## Appendix: Edgeworth correction for the time of the Nth photocount

### General statement

Let $X_1,\dots,X_N$ be independent and identically distributed, with mean $\mu$, variance $\sigma^2>0$ and cumulants $\kappa_n$. Set $g_1=\kappa_3/\sigma^3$, $g_2=\kappa_4/\sigma^4$ and $x=(\sum_j X_j-N\mu)/(\sigma\sqrt N)$. Write $\phi(x)=e^{-x^2/2}/\sqrt{2\pi}$ and let $\Phi$ be its distribution function. The Hermite polynomials, defined by $(-d/dx)^n\phi=\mathrm{He}_n\phi$, include

$$\mathrm{He}_2=x^2-1,\quad \mathrm{He}_3=x^3-3x,\quad \mathrm{He}_4=x^4-6x^2+3,\quad \mathrm{He}_6=x^6-15x^4+45x^2-15.$$

Assume that $X_j$ has a bounded density and a finite fifth absolute moment. Cumulants of independent variables add, so at fixed $k$

$$\ln\langle e^{ikx}\rangle=-\frac{k^2}{2}+\frac{g_1(ik)^3}{6\sqrt N}+\frac{g_2(ik)^4}{24N}+O(N^{-3/2}).$$

The inverse Fourier transform of $(ik)^ne^{-k^2/2}$ is $\mathrm{He}_n\phi$. Exponentiating and inverting gives the density $p_N$ and the distribution function $F_N$, with remainders uniform in $x$ by Edgeworth's theorem:

$$p_N=\phi\left[1+\frac{g_1\mathrm{He}_3}{6\sqrt N}+\frac1N\left(\frac{g_2\mathrm{He}_4}{24}+\frac{g_1^2\mathrm{He}_6}{72}\right)\right]+O(N^{-3/2}),\tag{1}$$

$$F_N=\Phi-\frac{g_1\mathrm{He}_2\,\phi}{6\sqrt N}+O(N^{-1}).\tag{2}$$

The Berry–Esseen theorem requires a finite third absolute moment but no density. It states that

$$D_N\equiv\sup_x|F_N-\Phi|\le\frac{C\rho}{\sqrt N},\qquad \rho=\frac{\langle|X_j-\mu|^3\rangle}{\sigma^3},\tag{3}$$

and $C=1/2$ is an admissible constant.

### A photodiode with one rate

Light of wavelength $\lambda$ = 850 nm and power $P$ = 10⁻¹² W falls on a model Si photodiode. The photon energy, 1.46 eV, exceeds the band gap of 1.12 eV (compiled value at 300 K, Wing 2021). Assume that photons arrive as a Poisson process, that each independently yields one count with an assumed probability $\eta$ = 0.8, and that there are no dark counts and no dead time. The model's count rate is then $r=\eta P\lambda/hc$ = 3.42 × 10⁶ s⁻¹.

The probability of no count during a time $t$ is $e^{-rt}$. The intervals between counts, in units of $1/r$ = 292 ns, are therefore independent variables $X_j$ with density $e^{-X}$ for $X\ge0$. Their characteristic function $(1-ik)^{-1}$ gives $\kappa_n=(n-1)!$, so

$$\mu=\sigma=1,\qquad g_1=2,\qquad g_2=6,\qquad \rho=\int_0^\infty|X-1|^3e^{-X}dX=\frac{12}{e}-2.$$

### Closed-form solution

Let $T_N$ be the time of the $N$th count. The sum $s=rT_N$ has characteristic function $(1-ik)^{-N}$, which is the transform of $s^{N-1}e^{-s}/\Gamma(N)$. With $s=N+\sqrt N x$ and the lower incomplete gamma function $\gamma$,

$$p_N(x)=\frac{\sqrt N\,s^{N-1}e^{-s}}{\Gamma(N)},\qquad F_N(x)=\frac{\gamma(N,s)}{\Gamma(N)}\tag{4}$$

for $x>-\sqrt N$; both vanish below this point.

Put $\epsilon=N^{-1/2}$. Stirling's series, $\ln\Gamma(N)=(N-\tfrac12)\ln N-N+\tfrac12\ln2\pi+1/(12N)+O(N^{-3})$, gives at fixed $x$

$$\begin{aligned}\ln\frac{p_N}{\phi}&=(\epsilon^{-2}-1)\ln(1+\epsilon x)-\frac x\epsilon+\frac{x^2}{2}-\frac{\epsilon^2}{12}+O(\epsilon^6)\\&=\epsilon\left(\frac{x^3}{3}-x\right)+\epsilon^2\left(-\frac{x^4}{4}+\frac{x^2}{2}-\frac1{12}\right)+O(\epsilon^3).\end{aligned}$$

Exponentiating,

$$\frac{p_N}{\phi}=1+\epsilon\left(\frac{x^3}{3}-x\right)+\epsilon^2\left(\frac{x^6}{18}-\frac{7x^4}{12}+x^2-\frac1{12}\right)+O(\epsilon^3).\tag{5}$$

The two polynomials equal $\mathrm{He}_3/3$ and $\mathrm{He}_4/4+\mathrm{He}_6/18$. Thus (5) reproduces (1) with $g_1=2$ and $g_2=6$.

Let $E_m$ be $p_N(1)$ minus the series truncated after order $\epsilon^m$. The Gaussian value is $\phi(1)$ = 0.2420.

| $N$ | $p_N(1)$ | $E_0$ | $E_1$ | $E_2$ |
|---|---|---|---|---|
| 4 | 0.1785 | −0.0635 | 0.0172 | −0.00637 |
| 16 | 0.2066 | −0.0354 | 0.00495 | −9.28 × 10⁻⁴ |
| 64 | 0.2232 | −0.0188 | 0.00134 | −1.26 × 10⁻⁴ |

From $N=16$ to $N=64$ the errors shrink by factors of 1.88, 3.69 and 7.34; pure powers $\epsilon$, $\epsilon^2$ and $\epsilon^3$ would give 2, 4 and 8.

A truncated series need not be positive. At the edge $x=-\sqrt N$ the first-order factor $1+\epsilon\,\mathrm{He}_3/3$ equals $2-N/3$, which is negative for $N>6$.

### Distance from the Gaussian

By (2), $F_N-\Phi=(1-x^2)\phi/(3\sqrt N)+O(N^{-1})$. The function $(1-x^2)\phi$ has the extreme values $\phi(0)$ at $x=0$ and $-2e^{-3/2}\phi(0)$ at $x=\pm\sqrt3$. The first is larger in magnitude, so

$$D_N=\frac{1}{3\sqrt{2\pi N}}+O(N^{-1}).\tag{6}$$

For finite $N>1$ the extrema of $F_N-\Phi$ lie where $p_N=\phi$. From (4),

$$\frac{d}{dx}\ln\frac{p_N}{\phi}=\frac{x^2-1}{\sqrt N+x},$$

so there are at most three such points, separated by $x=\pm1$. Solving for them and taking the largest $|F_N-\Phi|$ gives:

| $N$ | $D_N$ from (4) | Leading term of (6) | Bound (3), $C=1/2$ |
|---|---|---|---|
| 4 | 0.06670 | 0.06649 | 0.604 |
| 16 | 0.03328 | 0.03325 | 0.302 |
| 64 | 0.01663 | 0.01662 | 0.151 |

As $N\to\infty$ the ratio of the bound to $D_N$ tends to 9.08. Since this limit is finite, the power $N^{-1/2}$ in (3) cannot be improved.

The step from (2) to (6) can be followed in the figure, which compares $\sqrt N\,(F_N-\Phi)$ from (4) for $N=4$, $16$ and $64$ with its limit $(1-x^2)\phi/3$. The central maximum, which sets $D_N$, is close to the limiting height $1/(3\sqrt{2\pi})$ = 0.133 already at $N=4$. The two minima converge more slowly, the left one from below and the right one from above, so the leading term is more accurate for $D_N$ than for the curve as a whole.

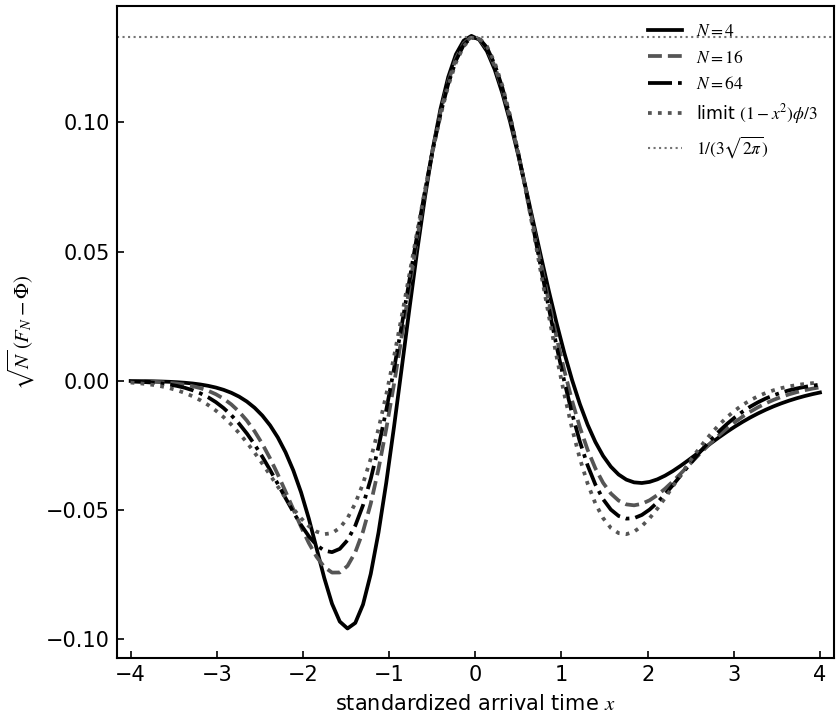

### Counts in a fixed gate

The number $n$ of counts in a gate of length $N/r$ is a sum of $N$ independent Poisson variables of unit mean, for which $g_1=1$. It is an integer and has no density. The events $n\ge N$ and $T_N\le N/r$ coincide, and $\Pr(n=N)=N^Ne^{-N}/N!=p_N(0)/\sqrt N$. Hence

$$\Pr(n<N)=1-F_N(0)=\frac12-\frac{1}{3\sqrt{2\pi N}}+O(N^{-1}),$$

$$\Pr(n\le N)=\frac12+\frac{2}{3\sqrt{2\pi N}}+O(N^{-1}).$$

For $N=16$, a gate of 4.67 × 10⁻⁶ s, the Poisson sums are 0.4667 and 0.5660; the expansions give 0.4668 and 0.5665.

Formula (2) with $g_1=1$ would give $\tfrac12+1/(6\sqrt{2\pi N})$ at $x=0$, the midpoint of this jump to order $N^{-1/2}$. A continuous function misses one side of a jump by at least half its height, here of order $N^{-1/2}$. The counts therefore obey the bound (3) but not the expansion (2), whereas the arrival times obey both.